# How a step feels the meander of its neighbour

Consider a growing staircase of steps with terraces of width $l = 4$ nm. In this linear, bond-counting model with GaAs-like inputs, each step takes atoms only from the lower terrace in front of it. Each step carries a small sinusoidal meander of wavelength $\lambda$, shifted by a phase $\varphi$ from one step to the next.

Let a step bulge forward. With $k = 2\pi l/\lambda$ and deposition at $\Omega F = 0.1$ monolayers per second, four effects set its growth rate:

$$\frac{\sigma}{\Omega F} = k\tanh k - 1 + \frac{\cos\varphi}{\cosh k} - Ck^3\tanh k$$

The bulge reaches into denser adatoms (first term) but covers terrace (second). Its curvature makes it shed atoms (last, with $C = 0.31$), which pulls every curve down at the left.

The third term is the neighbour's. Where the next step down has also advanced, it opens a strip of fresh terrace at the far edge. Atoms landing there must cross the whole terrace, and they spread sideways on the way. Only a fraction $1/\cosh k$ of the strip's modulation survives the crossing.

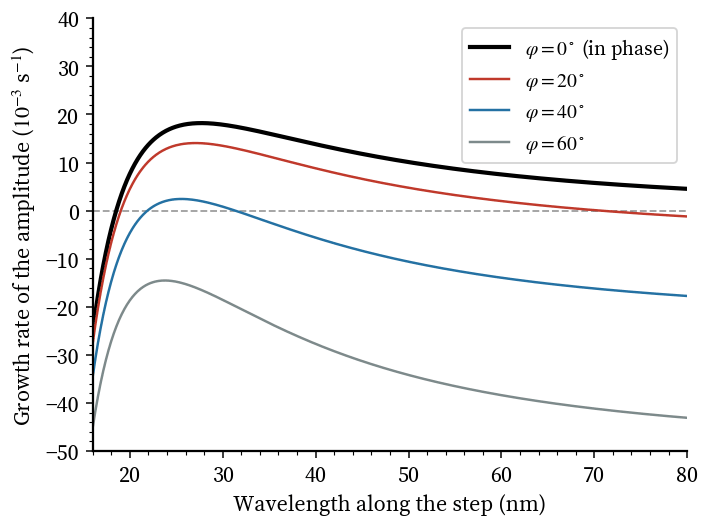

The vertical distance between two curves isolates this term, because everything else cancels. From black to grey it should be $50/\cosh k$ in the units of the axis. Since $\cosh k$ is 1.05 at 80 nm and 2.51 at 16 nm, the gap should shrink 2.4-fold from the right edge to the left. Measure it at both ends: sideways diffusion is blurring the neighbour's message.

For long waves the message arrives almost intact, and a mismatch costs $1-\cos\varphi \approx \varphi^2/2$. The in-phase drive is only about $k^2/2$. Neglecting capillarity, the two balance at $k \approx \varphi$, or

$$\lambda \approx \frac{2\pi l}{\varphi} = 72\ \text{nm for } \varphi = 20^\circ.$$

Compare this with the red curve's second zero. There the lines of crests run at about 45° to the steps, since $2\pi l/\varphi$ is also the distance across the staircase over which the phase completes a full turn. Larger shifts move the balance to shorter waves, where capillarity takes more: it keeps the grey curve below zero throughout.